# Radiation limit of interface conductance: the mode-supply assumption

## Question (20 marks)

A soft metal A is bonded to sapphire B across a plane interface. Both are isotropic Debye solids with one longitudinal branch and two transverse branches. Branch $j$ of A has speed $c_j$ and angular cutoff frequency $\omega_j$. Scattering at the interface is elastic and lossless. If every mode of A is transmitted, the high-temperature conductance per area is

$$G_{\max}=\frac{k_B}{24\pi^2}\sum_j\frac{\omega_j^3}{c_j^2}.$$

This result assumes that B has enough modes at each frequency to receive those of A.

(a) Derive the result and locate this assumption. (6 marks)

(b) Drop the assumption, keep the other premises, and derive the correction to the largest possible conductance. (5 marks)

(c) Find the sound speeds of an isotropic model of sapphire. (4 marks)

(d) Evaluate the correction for a model of an indium film on sapphire at 300 K, and test the classical thermal weight. (5 marks)

**Conventions.** The conductance is $G=q/(T_A-T_B)$ for a small temperature difference, where $q$ is the net heat flux from A to B. The temperatures $T_A$ and $T_B$ are those of the modes that travel towards the interface. The subscripts $L$ and $T$ on speeds and frequencies mean longitudinal and transverse.

## Solution

### (a) Where the assumption enters

**Counting channels.** At a given frequency $\omega<\omega_j$, a mode of branch $j$ that travels towards the interface is labelled by its wavevector $\mathbf k_\parallel$ in the interface plane, with $|\mathbf k_\parallel|\le\omega/c_j$. Call each such mode a channel. The number of channels per area in A is

$$N_A(\omega)=\sum_{j:\,\omega_j>\omega}\int_{|\mathbf k_\parallel|\le\omega/c_j}\frac{d^2k_\parallel}{(2\pi)^2}=\sum_{j:\,\omega_j>\omega}\frac{\omega^2}{4\pi c_j^2}.$$

The same count with the speeds and cutoffs of B gives $N_B(\omega)$.

**Heat carried by a channel.** At fixed $\mathbf k_\parallel$ the velocity normal to the interface is $v_z=\partial\omega/\partial k_z$, so $v_z\,dk_z/2\pi=d\omega/2\pi$. A channel therefore brings the power $\hbar\omega\,n(\omega,T)\,d\omega/2\pi$ to the interface, where $n$ is the Bose–Einstein occupation.

**Limits on transmission.** Let $\mathcal T_{AB}$ be the sum, per area, of the transmission probabilities of all channels from A to B, and $\mathcal T_{BA}$ the corresponding sum from B to A. Let $\mathcal R_B$ be the sum of the probabilities of reflection from B back into B. Lossless scattering makes the flux-normalised scattering matrix unitary: its squared moduli sum to one along each row and each column. Each side has as many outgoing as incoming channels, because reversing $k_z$ turns one kind into the other. Summing over the outgoing channels of B, and then over its incoming channels, gives

$$\mathcal T_{AB}+\mathcal R_B=N_B,\qquad \mathcal T_{BA}+\mathcal R_B=N_B.$$

Hence $\mathcal T_{AB}=\mathcal T_{BA}\equiv\mathcal T$ and $\mathcal T\le N_B$. The same argument on side A gives $\mathcal T\le N_A$.

**Conductance.** The net flux is

$$q=\int_0^\infty\frac{d\omega}{2\pi}\,\hbar\omega\,\mathcal T(\omega)\,[n(\omega,T_A)-n(\omega,T_B)].$$

For a small temperature difference this gives

$$G=\frac{k_B}{2\pi}\int_0^\infty F\!\left(\frac{\hbar\omega}{k_BT}\right)\mathcal T(\omega)\,d\omega,\qquad F(x)=\frac{(x/2)^2}{\sinh^2(x/2)}.$$

In the classical limit $\hbar\omega_j/k_BT\to0$ the weight $F$ tends to 1. Setting $\mathcal T=N_A$ then yields

$$G_{\max}=\frac{k_B}{2\pi}\sum_j\int_0^{\omega_j}\frac{\omega^2}{4\pi c_j^2}\,d\omega=\frac{k_B}{24\pi^2}\sum_j\frac{\omega_j^3}{c_j^2}.$$

The assumption enters at the step $\mathcal T=N_A$. Since $\mathcal T\le N_B$, this step requires $N_A(\omega)\le N_B(\omega)$ at every frequency at which A has modes.

### (b) The correction when the assumption is dropped

The two bounds together give $\mathcal T\le\min(N_A,N_B)$. A unitary scattering matrix can reach this bound: pair every channel of the smaller set with a different channel of the larger set, transmit each pair fully in both directions, and reflect the unpaired channels. The elastic limit is therefore

$$G_{\lim}=\frac{k_B}{2\pi}\int_0^\infty\min(N_A,N_B)\,d\omega=G_{\max}-\Delta G,$$

$$\Delta G=\frac{k_B}{2\pi}\int_0^\infty\max(N_A-N_B,\,0)\,d\omega.$$

The correction $-\Delta G$ counts the channels of A that find no partner in B.

Let the speeds in B be $v_L$ and $v_T$, and let its cutoff lie above both cutoffs of A, with $\omega_T<\omega_L$. Define

$$S_1=\frac{2}{c_T^2}+\frac{1}{c_L^2},\qquad S_2=\frac{1}{c_L^2},\qquad S_B=\frac{2}{v_T^2}+\frac{1}{v_L^2}.$$

Then $N_B=\omega^2S_B/4\pi$ throughout the range. On side A, $N_A=\omega^2S_1/4\pi$ below $\omega_T$ and $N_A=\omega^2S_2/4\pi$ between $\omega_T$ and $\omega_L$. Integration gives

$$\Delta G=\frac{k_B}{24\pi^2}\Big[\max(S_1-S_B,0)\,\omega_T^3+\max(S_2-S_B,0)\,(\omega_L^3-\omega_T^3)\Big].$$

Two cases follow.

- If $S_B\ge S_1$, both terms vanish and $G_{\max}$ is recovered.
- If $S_B<S_2$, B has too few channels at every frequency up to $\omega_L$. Since $G_{\max}=(k_B/24\pi^2)[S_1\omega_T^3+S_2(\omega_L^3-\omega_T^3)]$, subtraction leaves

$$G_{\lim}=\frac{k_B}{24\pi^2}\,S_B\,\omega_L^3.$$

In the second case the limit contains the speeds of B and the highest cutoff of A.

### (c) Isotropic model of sapphire

The compiled values used are as follows. They are taken to hold at 300 K.

| Quantity | Value | Source |
|---|---|---|
| $a$ | 4.7589 Å | Lallet 2009 |
| $c$ | 12.991 Å | Lallet 2009 |
| $C_{11}$ | 497.4 GPa | Liu 2023 |
| $C_{12}$ | 162.8 GPa | Oses 2018 |
| $C_{13}$ | 116 GPa | Oses 2018 |
| $C_{33}$ | 500.9 GPa | Oses 2018 |
| $C_{44}$ | 146.8 GPa | Oses 2018 |
| Debye temperature $\theta_B$ | 1047 K | Wikipedia |

**Density.** The hexagonal cell of the corundum structure has volume $\sqrt3\,a^2c/2$ and holds six formula units Al₂O₃. With atomic masses of 26.982 amu for Al and 15.999 amu for O,

$$\rho=\frac{6\,(2m_{\rm Al}+3m_{\rm O})}{\sqrt3\,a^2c/2},$$

which gives 3990 kg/m³.

**Moduli.** The isotropic model is defined by the Voigt averages. With $C_{66}=(C_{11}-C_{12})/2$, the bulk modulus $K$ and shear modulus $\mu$ are

$$K=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}{9},$$

$$\mu=\frac{2C_{11}+C_{33}-C_{12}-2C_{13}+6C_{44}+3C_{66}}{15}.$$

The values are $K$ = 254 GPa and $\mu$ = 166 GPa.

**Speeds.** From $v_L=\sqrt{(K+4\mu/3)/\rho}$ and $v_T=\sqrt{\mu/\rho}$,

- $v_L$ = 1.09 × 10⁴ m/s,
- $v_T$ = 6440 m/s.

The branches of this model are taken as linear up to the common cutoff $k_B\theta_B/\hbar$ = 1.37 × 10¹⁴ rad/s.

### (d) Size of the correction at 300 K

**Model of the film.** The indium film is represented by a soft metal with assumed speeds $c_L$ = 2500 m/s and $c_T$ = 1000 m/s, and an assumed Debye wavenumber $k_D$ = 13 nm⁻¹ common to its three branches. The conductances below are those of this model. The cutoffs $\omega_j=c_jk_D$ are

- $\omega_L$ = 3.25 × 10¹³ rad/s,
- $\omega_T$ = 1.30 × 10¹³ rad/s.

Both lie below the cutoff of the sapphire model, as part (b) requires.

**Which case applies.** The sums that set the channel numbers are

- $S_1$ = 2.16 × 10⁻⁶ s²/m²,
- $S_2$ = 1.60 × 10⁻⁷ s²/m²,
- $S_B$ = 5.66 × 10⁻⁸ s²/m².

Thus $S_B<S_2<S_1$. The second case of part (b) applies: the faster solid has fewer channels than the metal at every frequency up to $\omega_L$.

**Classical conductances.** The two frequency ranges contribute as follows, in W/(m² K).

| Range | Assumption kept | Assumption dropped |
|---|---|---|
| $0<\omega<\omega_T$ | 2.77 × 10⁸ | 7.24 × 10⁶ |
| $\omega_T<\omega<\omega_L$ | 3.00 × 10⁸ | 1.06 × 10⁸ |
| Sum | 5.76 × 10⁸ | 1.13 × 10⁸ |

The correction is $-\Delta G$ = −4.63 × 10⁸ W/(m² K), which removes 80.4 percent of $G_{\max}$.

The classical conductance accumulated from zero frequency up to $\omega$ is plotted with the assumption kept and dropped, for $c_L$ = 2500 m/s, $c_T$ = 1000 m/s and $k_D$ = 13 nm⁻¹. With the assumption kept, the slope drops at $\omega_T$, where the transverse branches of the metal end. The gap between the curves widens over the whole range and reaches $\Delta G$ at the right-hand edge, $\omega=\omega_L$.

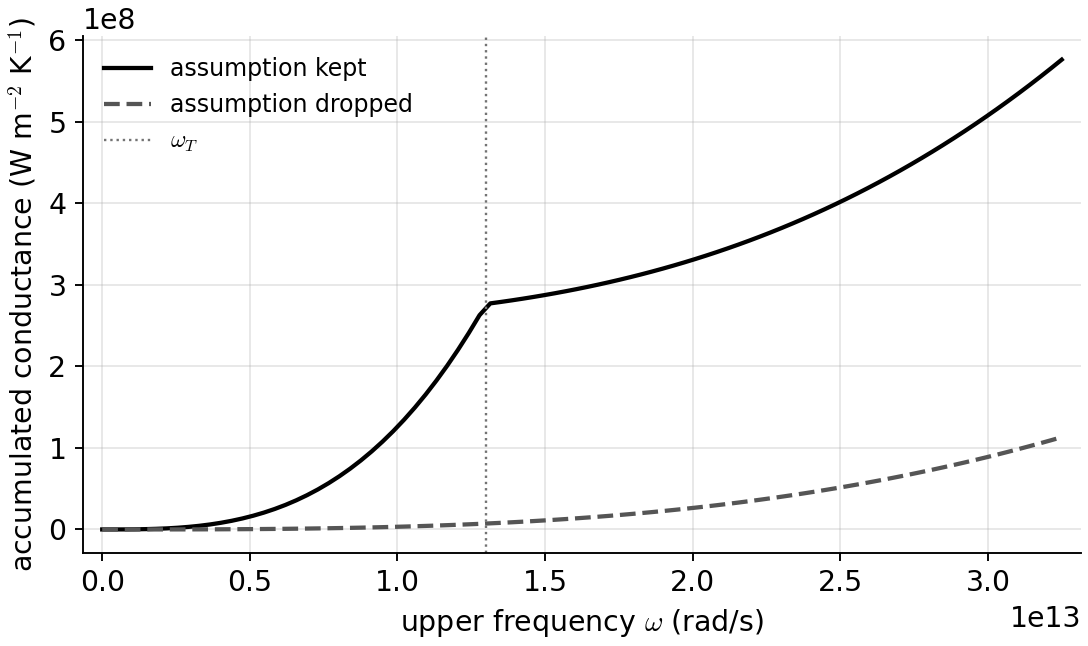

**Check by a ratio.** With $\omega_j=c_jk_D$ the Debye wavenumber cancels:

$$\frac{G_{\lim}}{G_{\max}}=\frac{c_L^3\,S_B}{c_L+2c_T}.$$

This gives 0.196, in agreement with the table. The fractional correction in the classical limit is thus independent of the assumed $k_D$, as long as $\omega_L$ stays below the sapphire cutoff.

**Thermal weight.** At 300 K the largest argument of $F$ is $X_L=\hbar\omega_L/k_BT$ = 0.827. For a contribution proportional to $\omega^2$ up to a cutoff $\omega_j$, with $X_j=\hbar\omega_j/k_BT$, the weight $F$ multiplies the classical value by

$$Q(X_j)=\frac{3}{X_j^3}\int_0^{X_j}x^2F(x)\,dx.$$

The values are $Q(X_L)$ = 0.9666 and $Q(X_T)$ = 0.9945. The two conductances become

$$G_{\max}(T)=\frac{k_B}{24\pi^2}\sum_jQ(X_j)\frac{\omega_j^3}{c_j^2},\qquad G_{\lim}(T)=Q(X_L)\,G_{\lim}.$$

They equal 5.64 × 10⁸ W/(m² K) and 1.09 × 10⁸ W/(m² K). The mode shortage then removes 80.6 percent, compared with 80.4 percent in the classical limit. The thermal weight itself lowers $G_{\lim}$ by 3.34 percent, a smaller fraction than the shortage removes from $G_{\max}$.

**Answer.** For this model at 300 K, the elastic limit is 1.09 × 10⁸ W/(m² K). It is set by the channels of the sapphire up to the highest frequency of the metal.